# Energy of a rigid charge distribution in a non-uniform field

## 1. Premises and conventions

SI units are used. The indices $a,b,c,d$ run over $x,y,z$, and a repeated index is summed. Positions $\mathbf r$ are measured from an origin O fixed in the molecule.

1. **Rigidity.** The molecular charge density $\rho(\mathbf r)$ can be translated and rotated, but the field does not deform it. The integral $\int|\rho|\,d^3r$ is finite; point charges are allowed.
2. **Fixed sources.** External charges, held fixed, produce a static potential $\phi(\mathbf r)$. This potential excludes that of the molecule.
3. **Separation.** The density $\rho$ vanishes for $r>R$, and no external charge lies in the ball $r<D$, where $D>R$.

The field and its derivatives at O are written

$$E_{a_1\dots a_n}=-\,\partial_{a_1}\cdots\partial_{a_n}\phi\,\big|_{\mathbf r=0},\qquad n\ge1. \tag{1}$$

Thus $E_a$ is the field and $E_{ab}$ the field gradient. Derivatives commute, so these tensors are symmetric in all indices.

The electrostatic energy consists of the self-energy of the molecule, the self-energy of the sources and their interaction. By premises 1 and 2 the self-energies do not depend on the position or orientation of the molecule, and they are dropped. The interaction energy is

$$U=\int\rho(\mathbf r)\,\phi(\mathbf r)\,d^3r. \tag{2}$$

## 2. Taylor expansion

By premise 3, $\phi$ obeys Laplace's equation $\partial_a\partial_a\phi=0$ for $r<D$. Differentiating this equation $n-2$ times and setting $\mathbf r=0$ gives

$$E_{aa\,a_3\dots a_n}=0,\qquad n\ge2. \tag{3}$$

By symmetry the trace over any pair of indices vanishes.

A function harmonic in a ball equals its Taylor series, grouped by degree, and the series converges uniformly on every smaller concentric ball. Hence, for $r\le R$,

$$\phi(\mathbf r)=\phi(0)+\sum_{n\ge1}\phi_n(\mathbf r),\qquad \phi_n(\mathbf r)=-\frac1{n!}\,r_{a_1}\cdots r_{a_n}E_{a_1\dots a_n}. \tag{4}$$

Uniform convergence and finite $\int|\rho|\,d^3r$ permit term-by-term integration in (2):

$$U=q\,\phi(0)+\sum_{n\ge1}U_n,\qquad U_n=-\frac1{n!}\,m_{a_1\dots a_n}E_{a_1\dots a_n}. \tag{5}$$

Here $q=\int\rho\,d^3r$ is the total charge, and the Cartesian moments are

$$m_{a_1\dots a_n}=\int\rho\;r_{a_1}\cdots r_{a_n}\,d^3r .$$

A term containing a factor $\delta_{a_ia_j}$ takes a trace when contracted with $E_{a_1\dots a_n}$, and so gives zero by (3). Such terms can be added to $m_{a_1\dots a_n}$ without changing $U_n$. The next step uses this freedom to make the moments traceless.

## 3. Traceless moments

Define the multipole moment of rank $n$, in Buckingham's normalisation, by

$$M_{a_1\dots a_n}=\frac{(-1)^n}{n!}\int\rho\;r^{2n+1}\,\partial_{a_1}\cdots\partial_{a_n}\frac1r\;d^3r. \tag{6}$$

The factor multiplying $\rho$ is a homogeneous polynomial of degree $n$, so it is regular at O. The tensor is symmetric because derivatives commute. It is traceless because $\nabla^2(1/r)=0$ for $r\ne0$.

**Lemma.** With $(2n-1)!!=1\cdot3\cdots(2n-1)$,

$$\partial_{a_1}\cdots\partial_{a_n}\frac1r=(-1)^n(2n-1)!!\;\frac{r_{a_1}\cdots r_{a_n}}{r^{2n+1}}+(\delta\text{ terms}), \tag{7}$$

where each $\delta$ term contains at least one Kronecker delta in two of the indices.

**Proof.** For $n=1$, $\partial_a r^{-1}=-r_a/r^3$. Assume (7) for $n$ and apply one more derivative $\partial_b$. Three kinds of term arise:

- Acting on $r^{-2n-1}$, the derivative gives $-(2n+1)\,r_b\,r^{-2n-3}$. This produces the leading term for $n+1$.
- Acting on a factor $r_{a_i}$, it gives $\delta_{a_ib}$, hence a $\delta$ term.
- Acting on a $\delta$ term, it leaves the delta in place.

The lemma follows by induction.

Inserting (7) into (6) gives

$$M_{a_1\dots a_n}=\frac{(2n-1)!!}{n!}\,m_{a_1\dots a_n}+(\delta\text{ terms}). \tag{8}$$

Carrying out the derivatives for $n=1$ to $4$ gives the dipole, quadrupole, octopole and hexadecapole moments:

$$\mu_a=\int\rho\,r_a\,d^3r,$$

$$\Theta_{ab}=\frac12\int\rho\,\big(3r_ar_b-r^2\delta_{ab}\big)\,d^3r,$$

$$\Omega_{abc}=\frac12\int\rho\,\big[5r_ar_br_c-r^2(r_a\delta_{bc}+r_b\delta_{ac}+r_c\delta_{ab})\big]\,d^3r,$$

$$\begin{aligned}\Phi_{abcd}=\frac18\int\rho\,\big[\,&35\,r_ar_br_cr_d-5r^2(r_ar_b\delta_{cd}+r_ar_c\delta_{bd}+r_ar_d\delta_{bc}\\&+r_br_c\delta_{ad}+r_br_d\delta_{ac}+r_cr_d\delta_{ab})\\&+r^4(\delta_{ab}\delta_{cd}+\delta_{ac}\delta_{bd}+\delta_{ad}\delta_{bc})\big]\,d^3r.\end{aligned}$$

## 4. The energy

Contract (8) with $E_{a_1\dots a_n}$. The $\delta$ terms vanish by (3), leaving

$$M_{a_1\dots a_n}E_{a_1\dots a_n}=\frac{(2n-1)!!}{n!}\,m_{a_1\dots a_n}E_{a_1\dots a_n}.$$

Comparison with (5) gives

$$U_n=-\frac{1}{(2n-1)!!}\,M_{a_1\dots a_n}E_{a_1\dots a_n}. \tag{9}$$

For $n=1,2,3,4$ the double factorial is $1,3,15,105$. Under premises 1 to 3, therefore,

$$\boxed{U=q\phi(0)-\mu_aE_a-\frac13\Theta_{ab}E_{ab}-\frac1{15}\Omega_{abc}E_{abc}-\frac1{105}\Phi_{abcd}E_{abcd}-\cdots} \tag{10}$$

The moments and the field derivatives refer to the same origin and the same axes.

**Role of premise 3.** The definition of $\Theta_{ab}$ gives $m_{ab}=\frac23\Theta_{ab}+\frac13m_{cc}\delta_{ab}$. Without use of (3), the second-order term of (5) is then

$$U_2=-\frac13\Theta_{ab}E_{ab}-\frac16\,m_{cc}E_{aa}.$$

If a smooth external charge density $\rho_s$ is present at O, Gauss's law gives $E_{aa}=\rho_s(0)/\varepsilon_0$. The energy then contains the term $-m_{cc}\,\rho_s(0)/6\varepsilon_0$, which is independent of orientation and absent from (10).

## 5. Linear molecules

Let $\rho$ be invariant under rotation about an axis through O with unit vector $\mathbf u$. Define the scalar moment $M_n=M_{a_1\dots a_n}u_{a_1}\cdots u_{a_n}$. The generating function of the Legendre polynomials gives

$$(\mathbf u\cdot\nabla)^n\frac1r=\frac{(-1)^n\,n!\,P_n(\cos\gamma)}{r^{n+1}},$$

where $\gamma$ is the angle between $\mathbf r$ and $\mathbf u$. Then (6) becomes

$$M_n=\int\rho\,r^nP_n(\cos\gamma)\,d^3r. \tag{11}$$

Write $\Theta=M_2$. Since $P_n$ has parity $(-1)^n$, the odd moments vanish if O is a centre of inversion.

The number $M_n$ fixes the whole tensor. To see this, form the polynomial $M_{a_1\dots a_n}v_{a_1}\cdots v_{a_n}$ in a vector $\mathbf v$; its coefficients determine the symmetric tensor. It is homogeneous of degree $n$, harmonic because the tensor is traceless, and invariant under rotation about $\mathbf u$. A solid harmonic with these properties is a multiple of $v^nP_n(\mathbf u\cdot\mathbf v/v)$. Setting $\mathbf v=\mathbf u$ shows that the multiple is $M_n$.

In rank $n$ the molecule can therefore be replaced by a point charge $q'$ at $s\mathbf u$, with $q's^n=M_n$. The term of order $n$ in the energy of that charge is $q'\phi_n(s\mathbf u)=q's^n\phi_n(\mathbf u)$. Hence

$$U_n=M_n\,\phi_n(\mathbf u)=-\frac{M_n}{n!}\,u_{a_1}\cdots u_{a_n}E_{a_1\dots a_n}. \tag{12}$$

For $n=2$,

$$\Theta_{ab}=\frac{\Theta}{2}\,(3u_au_b-\delta_{ab}),\qquad U_2=-\frac{\Theta}{2}\,u_au_bE_{ab}.$$

Choose the principal axes of the symmetric tensor $E_{ab}$, and put $\mathbf u=(\sin\theta\cos\chi,\ \sin\theta\sin\chi,\ \cos\theta)$. Then

$$u_au_bE_{ab}=E_{zz}\cos^2\theta+\tfrac12(E_{xx}+E_{yy})\sin^2\theta+\tfrac12(E_{xx}-E_{yy})\sin^2\theta\cos2\chi .$$

By (3), $E_{xx}+E_{yy}=-E_{zz}$. The first two terms thus combine to $E_{zz}P_2(\cos\theta)$, where $P_2(\cos\theta)=\frac12(3\cos^2\theta-1)$, and

$$U_2=-\frac{\Theta}{2}\Big[E_{zz}P_2(\cos\theta)+\tfrac12(E_{xx}-E_{yy})\sin^2\theta\cos2\chi\Big]. \tag{13}$$

An axial gradient has $E_{xx}=E_{yy}=-\frac12E_{zz}$, and (13) reduces to

$$\boxed{U_2=-\tfrac12\,\Theta\,E_{zz}\,P_2(\cos\theta)} \tag{14}$$

## 6. Illustration: a model of N₂ in a four-wire cell

**The field.** Take four infinite line charges parallel to $z$, with charge per length $+\lambda$ at $(x,y)=(\pm L,0)$ and $-\lambda$ at $(0,\pm L)$, where $\lambda>0$. A line of density $\lambda$ contributes $-(\lambda/2\pi\varepsilon_0)$ times the logarithm of the distance from it. With $w=x+iy$, $A=\lambda/\pi\varepsilon_0$ and $\phi=0$ on the axis, the sum is

$$\phi=\frac A2\ln\left|\frac{L^2+w^2}{L^2-w^2}\right|=A\,\mathrm{Re}\left(\frac{w^2}{L^2}+\frac{w^6}{3L^6}+\cdots\right). \tag{15}$$

The series is that of $\operatorname{artanh}(w^2/L^2)$ and converges for $|w|<L$.

Let the wire surfaces be the equipotentials $\phi=\pm V_0$ that enclose the lines. If the positive surfaces cross the $x$ axis at $x=\pm r_0$, with $r_0<L$, then

$$A=\frac{V_0}{\operatorname{artanh}(r_0^2/L^2)}.$$

The series has positive coefficients, so $|\phi|<V_0$ for $|w|<r_0$. This cylinder contains no wire, and premise 3 holds with $D=r_0$ for a molecule of radius $R<r_0$ centred on the axis.

On the axis the field vanishes. The quadratic term of (15) is $A(x^2-y^2)/L^2$, so

$$E_{xx}=-E_{yy}\equiv G=-\frac{2A}{L^2},\qquad E_{zz}=0 .$$

This gradient is not axial, so (13) is the form to use:

$$U_2=-\tfrac12\,\Theta G\,\sin^2\theta\cos2\chi . \tag{16}$$

**The molecule.** Represent N₂ by a rigid model with charges $-Q$ at $\pm\ell\mathbf u$ and $+2Q$ at O, which lies on the cell axis. The total charge and the odd moments vanish. For even $n\ge2$, (11) gives $M_n=-2Q\ell^n$; in particular $\Theta=-2Q\ell^2$.

The potential (15) has no term of degree 4, so the hexadecapole contributes nothing. By (12) the next term after (16) is

$$U_6=\frac{M_6A}{3L^6}\,\sin^6\theta\cos6\chi ,$$

whose amplitude is $\ell^4/3L^4$ times that of $U_2$. As a check, direct use of (2) for $\mathbf u$ along $x$ gives $U=-2QA\operatorname{artanh}(\ell^2/L^2)$. The first two terms of its expansion are $U_2$ and $U_6$ at $\theta=\pi/2$, $\chi=0$.

The plot below compares this exact energy with $U_2$ and $U_2+U_6$, in units of $2QA$, for a cell with $L$ = 2 mm as the model is stretched along $x$ until its ends reach the wire surfaces at $\ell=r_0$ = 1.75 mm. At $\ell=L/2$ the quadrupole term alone falls short of the exact magnitude by 2.1%, and adding $U_6$ reduces the error to 0.08%. The curves separate only when $\ell$ is comparable with $L$, so $U_2$ suffices at molecular size.

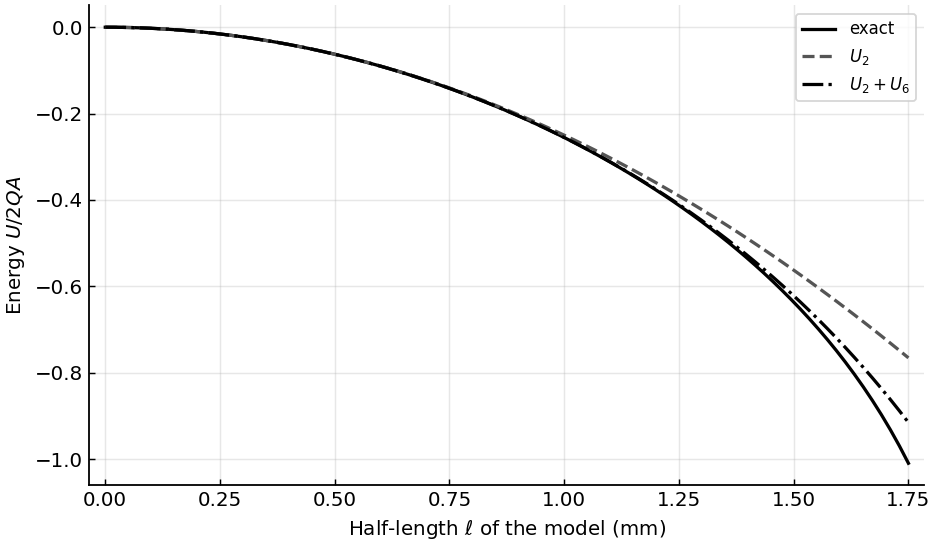

**Alignment.** Let the orientation be classical, with energy (16), and in thermal equilibrium at temperature $T$. Put $f=u_x^2-u_y^2=\sin^2\theta\cos2\chi$. The Boltzmann weight is $\exp(\Theta Gf/2k_BT)$, and the isotropic averages are $\langle f\rangle_0=0$ and $\langle f^2\rangle_0=\frac8{15}\cdot\frac12=\frac4{15}$. To first order in $\Theta G/k_BT$,

$$\langle u_x^2-u_y^2\rangle=\frac{\Theta G}{2k_BT}\,\langle f^2\rangle_0=\frac{2\,\Theta G}{15\,k_BT}. \tag{17}$$

**Numbers.** The cell has $L$ = 2 mm, $r_0$ = 1.75 mm and $V_0$ = 2000 V, at $T$ = 300 K. The assumed parameters of the molecule are $Q$ = 0.5 $e$, with $e$ the elementary charge, and $\ell$ = 0.055 nm. The moment, energies and alignment below are those of this model.

| Quantity | Value |
|---|---|
| Line charge $\lambda$ | 5.51 × 10⁻⁸ C/m |
| Gradient $G$ | −9.90 × 10⁸ V/m² |
| Quadrupole moment $\Theta$ | −4.85 × 10⁻⁴⁰ C m² |
| $U_2$ for $\mathbf u$ along $x$ | −2.40 × 10⁻³¹ J |
| $U_2$ for $\mathbf u$ along $y$ | 2.40 × 10⁻³¹ J |
| $U_2$ for $\mathbf u$ along $z$ | 0 |
| Amplitude of $U_6$ relative to $U_2$ | 1.9 × 10⁻³¹ |

Both $\Theta$ and $G$ are negative, so (16) is lowest for $\mathbf u$ along $x$: the negative ends of the molecule point at the positive wires. Turning the molecule from $x$ to $y$ costs $\Theta G$ = 4.80 × 10⁻³¹ J, which is 1.16 × 10⁻¹⁰ times $k_BT$. By (17) the resulting alignment is $\langle u_x^2-u_y^2\rangle$ = 1.55 × 10⁻¹¹.